# Surface-screened $C_6$ from Lifshitz–Zaremba–Kohn theory

An atom-pairwise dispersion correction assigns the energy $-C_6/R^6$ to an adsorbate and a substrate atom a distance $R$ apart. We derive the $C_6$ for which the sum of these terms reproduces the long-range attraction to a screening substrate, and locate the plane from which that attraction is measured.

## Premises and conventions

Gaussian units are used, so polarisabilities are volumes. Response functions are evaluated at imaginary angular frequency $iu$, with $u>0$. The outermost plane of substrate nuclei is $z=0$, and the adsorbate is at height $Z$ above it. The results hold under four premises.

1. Adsorbate and substrate are in non-degenerate ground states with real wavefunctions. Their charges do not overlap, and their coupling is the instantaneous Coulomb interaction, taken to second order.
2. The adsorbate couples as a point dipole with isotropic polarisability $\alpha_a(iu)$.
3. In the *continuum description*, the substrate fills $z<Z_0$ and has a local, isotropic dielectric function $\varepsilon(iu)>1$. The region $z>Z_0$ is vacuum, and $Z>Z_0$.
4. In the *pairwise description*, the substrate consists of identical sites of number density $n$, arranged periodically in planes $z=-jd$, with $j=0,1,2,\dots$ Each site contributes independently, with an isotropic effective polarisability $\alpha_s(iu)$ that is bounded, continuous and the same for all adsorbates.

## Dispersion energy from response functions

Let $\hat{\boldsymbol\mu}$ be the dipole operator of the adsorbate and $\hat{\mathbf E}$ the operator of the field that its partner produces at the adsorbate. The coupling is $-\hat{\boldsymbol\mu}\cdot\hat{\mathbf E}$. The dispersion energy is defined as the part of the second-order energy in which both systems are excited:

$$
E=-\sum_{m\neq0}\sum_{k\neq0}\frac{(\boldsymbol\mu_{0m}\cdot\mathbf E_{0k})^2}{\hbar(\omega_m+\omega_k)} .\tag{1}
$$

Here $\hbar\omega_m$ and $\hbar\omega_k$ are the excitation energies of adsorbate and partner, and $\boldsymbol\mu_{0m}$ and $\mathbf E_{0k}$ are transition matrix elements. The two sums separate through the identity

$$
\frac{1}{\omega_m+\omega_k}=\frac{2}{\pi}\int_0^\infty\frac{\omega_m\omega_k\,du}{(\omega_m^2+u^2)(\omega_k^2+u^2)} ,\tag{2}
$$

which follows by partial fractions. By linear-response theory, the separated sums are

$$
\alpha_a(iu)\,\delta_{pq}=\frac{2}{\hbar}\sum_{m\neq0}\frac{\omega_m\,\mu^p_{0m}\mu^q_{0m}}{\omega_m^2+u^2},\qquad
G_{pq}(iu)=\frac{2}{\hbar}\sum_{k\neq0}\frac{\omega_k\,E^p_{0k}E^q_{0k}}{\omega_k^2+u^2},
$$

where $p$ and $q$ label Cartesian components. The tensor $G$ gives the field $G\,\mathbf p$ that the partner returns to a classical dipole $\mathbf p$ placed at the adsorbate. Inserting Eq. (2) into Eq. (1) produces the prefactor $(2/\pi\hbar)(\hbar/2)^2=\hbar/2\pi$, so that

$$
E=-\frac{\hbar}{2\pi}\int_0^\infty\alpha_a(iu)\,\operatorname{tr}G(iu)\,du .\tag{3}
$$

The states $k$ are eigenstates of the whole partner, so $G$ contains the interactions within it. Because the coupling is instantaneous, $G$ follows from electrostatics at each $u$.

## A single site

A dipole $\mathbf p$ creates the field $T\mathbf p$ at displacement $\mathbf R$, where

$$
T=\frac{3\hat{\mathbf R}\hat{\mathbf R}^{\mathsf T}-1}{R^3}
$$

and $\hat{\mathbf R}$ is the unit vector. A site there acquires the moment $\alpha_sT\mathbf p$ and returns the field $\alpha_sT^2\mathbf p$. The eigenvalues of $T$ are $2/R^3$, $-1/R^3$ and $-1/R^3$, so $\operatorname{tr}G=6\alpha_s/R^6$. Equation (3) becomes the Casimir–Polder formula

$$
E=-\frac{C_6}{R^6},\qquad C_6=\frac{3\hbar}{\pi}\int_0^\infty\alpha_a(iu)\,\alpha_s(iu)\,du .\tag{4}
$$

## The dielectric half-space

Put $z'=z-Z_0$ and resolve the potential of a source in the vacuum into lateral Fourier components of wavenumber $Q$. Below the source, Laplace's equation makes each component proportional to $e^{Qz'}$. With the response of the substrate included, the potential is $e^{Qz'}-\beta e^{-Qz'}$ just outside and $\tau e^{Qz'}$ inside. Continuity of the potential and of the normal displacement at $z'=0$ requires $1-\beta=\tau$ and $1+\beta=\varepsilon\tau$. Hence

$$
\beta(iu)=\frac{\varepsilon(iu)-1}{\varepsilon(iu)+1}.\tag{5}
$$

Since $\beta$ does not depend on $Q$, the reflected potential is that of the mirror image of the source, with all charges multiplied by $-\beta$. Reflection reverses the normal component of a dipole, so the image of $(p_x,p_y,p_z)$ is $\beta(-p_x,-p_y,p_z)$, at a distance $2(Z-Z_0)$. Applying $T$ to the image gives

$$
G=\frac{\beta}{8(Z-Z_0)^3}\operatorname{diag}(1,1,2),\qquad \operatorname{tr}G=\frac{\beta}{2(Z-Z_0)^3}.
$$

Equation (3) then yields the Lifshitz–Zaremba–Kohn form

$$
E=-\frac{C_3}{(Z-Z_0)^3},\qquad C_3=\frac{\hbar}{4\pi}\int_0^\infty\alpha_a(iu)\,\frac{\varepsilon(iu)-1}{\varepsilon(iu)+1}\,du .\tag{6}
$$

## Matching the pair sum

Spread the sites uniformly over the same half-space. A sheet at distance $w$ from the adsorbate contributes through the integral

$$
\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+w^2)^3}=\frac{\pi}{2w^4},\tag{7}
$$

where $\rho$ is the lateral distance. Adding the sheets gives

$$
E=-nC_6\int_{Z-Z_0}^\infty\frac{\pi\,dw}{2w^4}=-\frac{\pi nC_6}{6(Z-Z_0)^3}.
$$

This has the distance dependence of Eq. (6), and the two energies coincide when

$$
C_3=\frac{\pi}{6}\,nC_6 .\tag{8}
$$

Substituting the integrals of Eqs. (4) and (6) turns this condition into

$$
\int_0^\infty\alpha_a(iu)\,\Delta(u)\,du=0,\qquad \Delta(u)=\frac{n}{2}\,\alpha_s(iu)-\frac{\beta(iu)}{4\pi}.
$$

One adsorbate fixes one integral of $\Delta$. Premise 4, however, demands the condition for all adsorbates, including a single oscillator of arbitrary frequency $\omega$, for which $\alpha_a\propto1/(\omega^2+u^2)$. With $t=u^2$, the condition says that the Stieltjes transform of $\Delta(\sqrt t)/\sqrt t$ vanishes for all $\omega^2>0$. The function $\Delta$ is bounded and continuous, so the uniqueness theorem for that transform gives $\Delta=0$. The effective polarisability and the surface-screened coefficient are therefore

$$
\boxed{\;\alpha_s(iu)=\frac{1}{2\pi n}\,\frac{\varepsilon(iu)-1}{\varepsilon(iu)+1},\qquad
C_6=\frac{3\hbar}{2\pi^2n}\int_0^\infty\alpha_a(iu)\,\frac{\varepsilon(iu)-1}{\varepsilon(iu)+1}\,du\;}\tag{9}
$$

To display the screening, define an unscreened site polarisability $\alpha_b(iu)$ by the Clausius–Mossotti relation for a cubic lattice of point dipoles,

$$
y\equiv\frac{4\pi}{3}n\alpha_b=\frac{\varepsilon-1}{\varepsilon+2}.
$$

Then $\varepsilon=(1+2y)/(1-y)$ and $\beta=3y/(2+y)$, so that

$$
\alpha_s=\frac{\alpha_b}{1+\tfrac{2\pi}{3}n\alpha_b}.\tag{10}
$$

In the dilute limit $n\alpha_b\to0$, $\alpha_s/\alpha_b$ tends to one. The terms of higher order in $\alpha_b$ involve more than one substrate polarisability: they are the many-body contributions absorbed into the pair coefficient. Since $0<y<1$, the ratio $\alpha_s/\alpha_b=1/(1+y/2)$ lies between $2/3$ and $1$. The weight $\alpha_a(iu)$ in Eq. (4) is positive, so the same bounds hold for $C_6/C_6^{b}$, where $C_6^{b}$ is computed with $\alpha_b$ in place of $\alpha_s$.

## Layer summation and the reference plane

Now restore the discrete planes, each with $nd$ sites per unit area. Averaging the pair sum over the lateral position of the adsorbate within one surface cell turns each planar lattice sum into the integral of Eq. (7). With Eq. (8), the averaged energy is

$$
\bar E(Z)=-\frac{\pi ndC_6}{2}\sum_{j=0}^\infty\frac{1}{(Z+jd)^4}=-\frac{3C_3}{d^3}\,\zeta\!\left(4,\frac Zd\right),\tag{11}
$$

where $\zeta(4,x)=\sum_{j\ge0}(j+x)^{-4}$ is the Hurwitz zeta function.

Put $s=Z-d/2$ and take $s>0$. The distances $Z+jd=s+(j+\tfrac12)d$ are the midpoints of consecutive intervals of length $d$ that start at $s$. The midpoint form of the Euler–Maclaurin formula gives the asymptotic expansion, for $s\gg d$,

$$
\sum_{j=0}^\infty f\big(s+(j+\tfrac12)d\big)\sim\frac1d\int_s^\infty f(w)\,dw+\frac{d}{24}f'(s)-\frac{7d^3}{5760}f'''(s)+\cdots
$$

For $f=w^{-4}$ the three terms are $1/(3ds^3)$, $-d/(6s^5)$ and $7d^3/(48s^7)$. Therefore

$$
\bar E=-\frac{C_3}{s^3}\left[1-\frac{d^2}{2s^2}+\frac{7d^4}{16s^4}+O\!\left(\frac{d^6}{s^6}\right)\right].\tag{12}
$$

The continuum energy of Eq. (6), expanded in the same variable, is

$$
E=-\frac{C_3}{s^3}\left[1+\frac{3(Z_0-d/2)}{s}+\cdots\right].
$$

The bracket of Eq. (12) has no term in $1/s$. The two descriptions thus agree through order $s^{-4}$ when

$$
\boxed{\;Z_0=\frac d2\;}\tag{13}
$$

The pair sum places the reference plane half a layer spacing outside the outermost nuclei. This position does not involve $\alpha_s$, so a continuum boundary at any other height cannot be matched at order $s^{-4}$ by adjusting $C_6$.

Two bounds follow from the shape of $f$. Because $f$ decreases, each term of the sum exceeds the mean of $f$ over the interval of length $d$ that begins at its argument. Because $f$ is convex, each term is smaller than the mean over the interval centred on its argument. Summing over $j$ gives

$$
\frac{C_3}{Z^3}<|\bar E(Z)|<\frac{C_3}{(Z-d/2)^3}.\tag{14}
$$

## Numerical illustration: a model of CO on Au(111)

We represent CO on Au(111) by a model of a process-gas molecule above the (111) face of an fcc contact metal. The molecule is one isotropic oscillator and the metal has an undamped Drude response:

$$
\alpha_a(iu)=\frac{\alpha_0\,\omega_a^2}{\omega_a^2+u^2},\qquad \varepsilon(iu)=1+\frac{\omega_p^2}{u^2}.
$$

The assumed parameters are $\alpha_0$ = 2.0 Å³, $\hbar\omega_a$ = 16 eV, $\hbar\omega_p$ = 9 eV and a cubic lattice constant $a$ = 4.0 Å. All numbers below belong to this model and are not properties of real CO or gold.

Equation (9) makes each substrate site a single oscillator:

$$
\alpha_s(iu)=\frac{1}{2\pi n}\,\frac{\omega_s^2}{\omega_s^2+u^2},\qquad \omega_s=\frac{\omega_p}{\sqrt2}.
$$

The frequency integrals are of the type in Eq. (2), and give

$$
C_3=\frac{\hbar\alpha_0}{8}\,\frac{\omega_a\omega_s}{\omega_a+\omega_s},\qquad
C_6=\frac{3\hbar\alpha_0}{4\pi n}\,\frac{\omega_a\omega_s}{\omega_a+\omega_s}.
$$

The unscreened polarisability $\alpha_b$ is also a single oscillator, with static value $3/(4\pi n)$ and frequency $\omega_b=\omega_p/\sqrt3$, so

$$
C_6^{b}=\frac{9\hbar\alpha_0}{8\pi n}\,\frac{\omega_a\omega_b}{\omega_a+\omega_b}.
$$

The fcc geometry gives $n=4/a^3$ = 0.0625 Å⁻³ and $d=a/\sqrt3$ = 2.31 Å, which puts the reference plane at $Z_0$ = 1.15 Å. The site oscillator has $\alpha_s(0)$ = 2.55 Å³ and $\hbar\omega_s$ = 6.36 eV. The coefficients are $C_3$ = 1.14 eV Å³ and $C_6$ = 34.8 eV Å⁶, or 58.2 hartree bohr⁶. The unscreened value is $C_6^{b}$ = 44.9 eV Å⁶, so screening multiplies the pair coefficient by 0.774.

The table compares the layer sum of Eq. (11) with the continuum energies for boundaries at $d/2$ and at the outermost nuclei.

| $Z$ (Å) | $\bar E$ (meV) | $-C_3/(Z-d/2)^3$ (meV) | $-C_3/Z^3$ (meV) |
|---|---|---|---|
| 4 | −38.4 | −49.4 | −17.8 |
| 6 | −9.04 | −10.0 | −5.27 |
| 10 | −1.59 | −1.64 | −1.14 |
| 15 | −0.423 | −0.429 | −0.337 |

Each row obeys Eq. (14). At $Z$ = 10 Å, the ratio of the layer sum to the continuum energy with $Z_0=d/2$ is 0.9678, and the three terms in the bracket of Eq. (12) give 0.9679. With the boundary at the outermost nuclei, the ratio at the same height is 1.40.

The layer sum approaches the continuum energy much faster with the boundary at $Z_0=d/2$ than with the boundary at the outermost nuclei, as the plot of their ratio $\bar E/E$ against $Z$ shows for $d$ = 2.31 Å. The first ratio rises to one with a deficit of order $d^2/s^2$, while the second falls to one with an excess of order $d/Z$, so the two lie on opposite sides of one, as Eq. (14) requires. The three terms in the bracket of Eq. (12) follow the first ratio closely at large heights and depart from it near the surface, where $s$ becomes comparable to $d$.

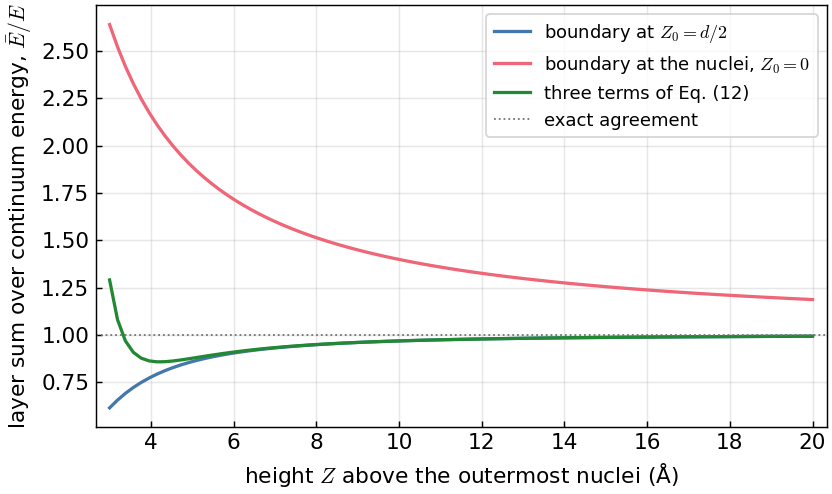

